In the late 1990s "electronic growth" became the name for a surprising way of making flat metal films on semiconductors: electrons confined across the film favour some thicknesses over others. Whoever anneals such a film needs to know whether its thickness can survive when material is free to move. The quantity that decides is the excess energy $f(N)$, the energy per area of an $N$-layer film beyond its bulk and thick-film surface parts. The figure maps its sign for free electrons between hard walls at zero temperature, with round model parameters and a supporting substrate that the metal prefers to cover. A smooth repulsion between the film faces, $B/t^2$ at thickness $t$, is added by hand.

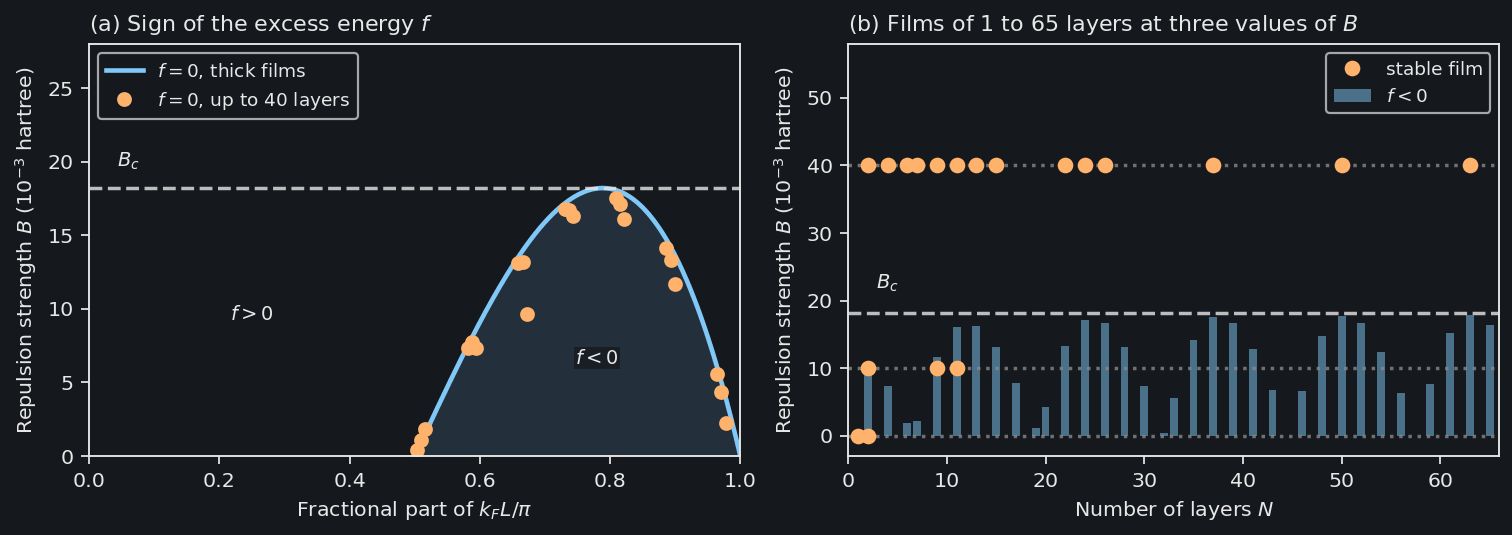

Confinement energy also falls as the inverse square of thickness, so in thick films neither term outruns the other. What remains is the phase in panel (a), the fractional part of $k_FL/\pi$, with $k_F$ the Fermi wavenumber and $L$ the distance between the walls. Only under the arch does confinement win, and its crest sets the threshold $B_c$.

In panel (b), each bar ends at the repulsion that would bring that film's $f$ to zero. Hence

$$f(N)\propto\frac{B-\text{bar height}}{N^2}.$$

Follow the dotted row at $B=10$ to its last orange point. The bar there rises about 6 units above the row; the bar at $N=24$ rises about 7. Divide each excess by its own $N^2$, and the thinner film comes out about four times deeper in energy. It is in fact the deepest of all, and that ends the list. Any thicker film can lower its energy by leaving this thickness behind and sending the surplus into large bulk islands, whose surface cost per substrate area is negligible. Many later bars also cross the row, but a negative $f$ does not protect a film when a lower one is within reach.

On the row at $B=40$ no bar arrives. Every $f$ is positive and the values tend to zero from above, so however thick a film is, some still thicker one has lower excess energy. No thickness can serve as the final sink, and the series of stable films goes on. Repulsion raises the energy of every film, yet it lengthens the list, because it removes the sink.

For the grower, the size of $B_c$ matters. Expressed as a van der Waals interaction, it would take a negative Hamaker constant of about 19 eV, where ordinary magnitudes are roughly 1 eV. Dispersion forces alone would therefore not sustain an endless series in this model. If many thicknesses survive a gentle anneal, slow transport is one candidate: a film can persist simply because its material cannot reach the thicknesses that would lower the energy.